\section*{Amplification of hole ellipticity by mask necking}

\subsection*{Problem}

A carbon mask on a dielectric has an elliptical opening with semiaxes $a=60\,\mathrm{nm}$ and $b=50\,\mathrm{nm}$. Before the dielectric is etched, a film of thickness $h=30\,\mathrm{nm}$ grows on the wall of the opening and forms a neck.

Premises and conventions:
\begin{itemize}
\item The film is uniform: in the plane of the neck it fills every point whose distance from the mask is at most $h$. Thus $h$ is the thickness on one wall, measured along the wall normal.
\item The neck is the narrowest section: seen along the hole axis, its opening lies inside that of every other section.
\item Ions travel parallel to the hole axis. The dielectric is removed where they land and nowhere else, and the neck keeps its shape during the etch.
\item The origin is the centre of the ellipse, with $x$ along the major and $y$ along the minor axis. The half-lengths of the neck opening on these axes are $a_h$ and $b_h$. The axis ratio is $r=a_h/b_h$, with $r_0=a/b$ before deposition.
\end{itemize}

Find:
\begin{enumerate}
\item[(a)] $a_h$, $b_h$ and the range of $h$ in which both shrink by $h$;
\item[(b)] the axis ratio of the etched hole and the factor by which its excess over 1 has grown;
\item[(c)] the thickness at which the axis ratio reaches $1.4$;
\item[(d)] the open area of the neck, and whether the neck is an ellipse;
\item[(e)] the axis ratio if the film grows to $45\,\mathrm{nm}$ instead.
\end{enumerate}

\subsection*{Solution}

\paragraph{From neck to hole.} Ions that pass the neck meet no narrower section. They land on the projection of the neck opening along the hole axis. The etched hole therefore has the cross-section of the neck, and the task reduces to plane geometry.

\paragraph{(a) Half-lengths of the neck.} The edge of the opening is the set of interior points at distance $h$ from the wall
\begin{equation}
\frac{x^2}{a^2}+\frac{y^2}{b^2}=1,\qquad a>b .
\end{equation}

\emph{Major axis.} Take the point $(u,0)$ with $0\le u<a$. Its squared distance from the wall point with abscissa $x$ is
\begin{equation}
D^2=(x-u)^2+b^2\left(1-\frac{x^2}{a^2}\right)
=kx^2-2ux+u^2+b^2,\qquad k=1-\frac{b^2}{a^2}.
\end{equation}
Since $k>0$, this is a parabola in $x$ with its minimum at $x=u/k$. Two cases follow.

If $u\ge ka$, the minimum lies at or beyond the end of the ellipse. The nearest wall point is then the vertex $(a,0)$, at distance $a-u$.

If $u<ka$, the minimum lies on the ellipse, and there are two nearest wall points, one on each flank. Inserting $x=u/k$ gives
\begin{equation}
D_{\min}^2=b^2-\frac{b^2u^2}{a^2-b^2}.
\label{eq:flank}
\end{equation}

In both cases the distance falls as $u$ grows, and the two expressions agree at $u=ka$. One value of $u$ therefore belongs to each $h<b$. In the first case $a-u=h$, so $u=a-h$, and the condition $u\ge ka$ becomes $h\le b^2/a$.

\emph{Minor axis.} For the point $(0,v)$ with $0\le v<b$,
\begin{equation}
D^2=a^2\left(1-\frac{y^2}{b^2}\right)+(y-v)^2,\qquad
\frac{d^2(D^2)}{dy^2}=2\left(1-\frac{a^2}{b^2}\right)<0 .
\end{equation}
A concave function takes its minimum at an end of the interval, here at $y=b$. The distance is $b-v$, so $v=b-h$ for every $h<b$.

Together,
\begin{equation}
a_h=a-h,\qquad b_h=b-h,\qquad a_h-b_h=a-b
\qquad\text{for } h\le \frac{b^2}{a}\,.
\label{eq:axes}
\end{equation}

\emph{Meaning of the limit.} Write the wall as $(a\cos t,\,b\sin t)$ and shift each point inward by $h$ along its normal:
\begin{equation}
X=\left(a-\frac{hb}{w}\right)\cos t,\qquad
Y=\left(b-\frac{ha}{w}\right)\sin t,\qquad
w=\sqrt{a^2\sin^2t+b^2\cos^2t}.
\end{equation}
Differentiation gives
\begin{equation}
\left(\frac{dX}{dt},\frac{dY}{dt}\right)=(1-h\kappa)\,(-a\sin t,\;b\cos t),
\qquad \kappa=\frac{ab}{w^3}.
\end{equation}
Here $\kappa$ is the curvature of the wall. Its radius of curvature $w^3/(ab)$ is smallest where $w=b$, at the ends of the major axis, and equals $b^2/a$ there. For $h<b^2/a$ the factor $1-h\kappa$ is positive everywhere and the shifted contour has no cusp. For this mask
\begin{equation}
\frac{b^2}{a}=\frac{(50\,\mathrm{nm})^2}{60\,\mathrm{nm}}=41.7\,\mathrm{nm}.
\end{equation}
The film of $30\,\mathrm{nm}$ is thinner, so (\ref{eq:axes}) applies:
\begin{equation}
a_h=60\,\mathrm{nm}-30\,\mathrm{nm}=30\,\mathrm{nm},\qquad
b_h=50\,\mathrm{nm}-30\,\mathrm{nm}=20\,\mathrm{nm}.
\end{equation}

\paragraph{(b) Axis ratio and amplification.} From (\ref{eq:axes}),
\begin{equation}
r=\frac{a-h}{b-h}=1+\frac{a-b}{b-h}.
\label{eq:ratio}
\end{equation}
The numerator $a-b$ is fixed while the denominator shrinks, so the ratio rises. Before deposition $r_0-1=(a-b)/b$. The excess over 1 has grown by the factor
\begin{equation}
M=\frac{r-1}{r_0-1}=\frac{b}{b-h},
\end{equation}
which does not contain $a$. With the data,
\begin{equation}
r_0=\frac{60\,\mathrm{nm}}{50\,\mathrm{nm}}=1.20,\qquad
r=\frac{30\,\mathrm{nm}}{20\,\mathrm{nm}}=1.50,\qquad
M=\frac{50\,\mathrm{nm}}{20\,\mathrm{nm}}=2.50.
\end{equation}

The sensitivity to thickness follows by differentiation:
\begin{equation}
\frac{dr}{dh}=\frac{a-b}{(b-h)^2}
=\frac{10\,\mathrm{nm}}{(20\,\mathrm{nm})^2}
=0.0250\,\mathrm{nm}^{-1}.
\end{equation}
At $h=0$ the slope is $(a-b)/b^2=0.00400\,\mathrm{nm}^{-1}$. It has grown by $M^2=6.25$.

The growth of the ratio at constant difference, for four thicknesses below the limit:

\begin{center}
\begin{tabular}{ccccc}
$h$ (nm) & $a_h$ (nm) & $b_h$ (nm) & $a_h-b_h$ (nm) & $r$ \\
\hline
10 & 50 & 40 & 10 & 1.25 \\
20 & 40 & 30 & 10 & 1.33 \\
30 & 30 & 20 & 10 & 1.50 \\
40 & 20 & 10 & 10 & 2.00 \\
\end{tabular}
\end{center}

At the limit $h=b^2/a$ the ratio is
\begin{equation}
r=\frac{a-b^2/a}{b-b^2/a}=\frac{a^2-b^2}{b(a-b)}=1+\frac{a}{b}=2.20.
\end{equation}

\paragraph{(c) Thickness for a given axis ratio.} Solve (\ref{eq:ratio}) for $h$ at $r=r_{\max}$:
\begin{equation}
h_{\max}=b-\frac{a-b}{r_{\max}-1}
=50\,\mathrm{nm}-\frac{10\,\mathrm{nm}}{1.4-1}
=25\,\mathrm{nm}.
\end{equation}
This lies below $b^2/a$, so the use of (\ref{eq:ratio}) is consistent. Since $r$ rises with $h$, every thinner film keeps the ratio below $1.4$.

\paragraph{(d) Open area and shape.} For $h\le b^2/a$, Blaschke's rolling theorem for smooth closed convex curves places a disc of radius $h$ inside the ellipse at every wall point. Every shifted point $(X,Y)$ then has distance $h$ from the wall, and the shifted contour is the edge of the opening. With arc length $s$ along the wall and $\oint\kappa\,ds=2\pi$, its length is
\begin{equation}
P_h=\oint(1-h\kappa)\,ds=P-2\pi h .
\end{equation}
Here $P$ is the perimeter of the mask opening,
\begin{equation}
P=4a\int_0^{\pi/2}\sqrt{1-k\sin^2\varphi}\;d\varphi=346.290\,\mathrm{nm}.
\end{equation}
A further layer $dh$ removes the area $P_h\,dh$. Integration from zero thickness gives
\begin{equation}
A_h=\pi ab-hP+\pi h^2=1864\,\mathrm{nm}^2 .
\end{equation}
The opening began with $\pi ab=9425\,\mathrm{nm}^2$, so the fraction $0.198$ of the area stays open.

The neck is symmetric about both axes. If it were an ellipse, its semiaxes would be $a_h$ and $b_h$ and its area
\begin{equation}
\pi(a-h)(b-h)=1885\,\mathrm{nm}^2 .
\end{equation}
The difference is
\begin{equation}
\pi(a-h)(b-h)-A_h=h\left[P-\pi(a+b)\right]=21.4\,\mathrm{nm}^2 ,
\end{equation}
which is $1.14\,\%$ of the ellipse area. It is not zero, so the neck is not an ellipse. The result for $r$ is unaffected, because it was derived from the half-lengths on the axes.

\paragraph{(e) Film beyond the limit.} At $h=45\,\mathrm{nm}$ the thickness exceeds $b^2/a$ but not $b$. The hole is still open, and the second case of part (a) holds on the major axis. The film from the two flanks meets there before the film from the vertex arrives. Setting $D_{\min}=h$ in (\ref{eq:flank}) gives
\begin{equation}
a_h=\sqrt{(a^2-b^2)\left(1-\frac{h^2}{b^2}\right)},\qquad b_h=b-h
\qquad\text{for } \frac{b^2}{a}\le h<b .
\end{equation}
The numbers are
\begin{equation}
a_h=14.5\,\mathrm{nm},\qquad b_h=5\,\mathrm{nm},\qquad
r=\frac{a_h}{b_h}=2.89.
\end{equation}
The difference $a_h-b_h$ is now $9.46\,\mathrm{nm}$, less than $a-b=10\,\mathrm{nm}$. Formula (\ref{eq:ratio}), used outside its range, would give the larger ratio $3$.

The two curves coincide up to $h=b^2/a$ and separate beyond it, where the ratio of the neck opening rises less steeply than $(a-h)/(b-h)$. Both show the axis ratio against the film thickness for the mask with $a=60\,\mathrm{nm}$ and $b=50\,\mathrm{nm}$.

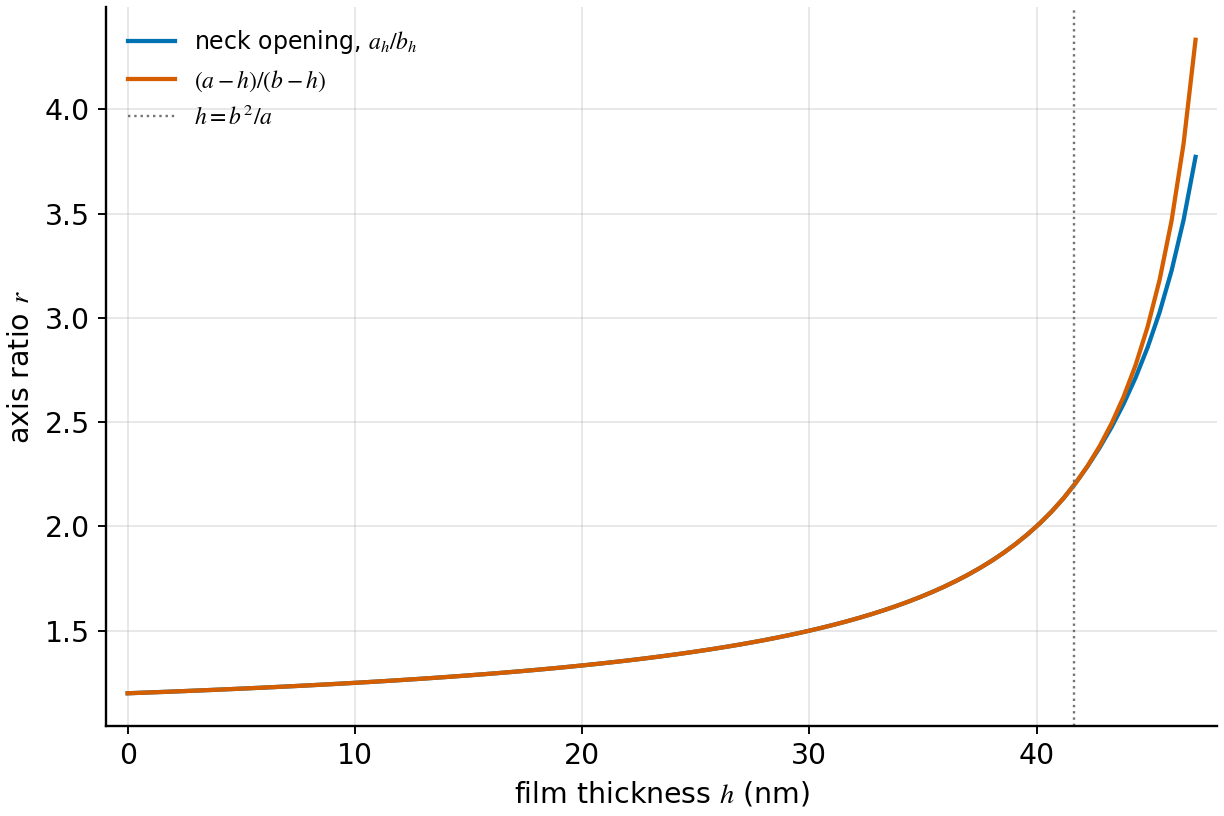

\subsection*{Result}

A uniform film of $30\,\mathrm{nm}$ turns the axis ratio $1.20$ of the mask opening into
\begin{equation}
r=\frac{a-h}{b-h}=1.50\qquad\left(h\le\frac{b^2}{a}\right),
\end{equation}
while the difference of the semiaxes stays at $10\,\mathrm{nm}$. The excess of the ratio over 1 is multiplied by $b/(b-h)=2.50$.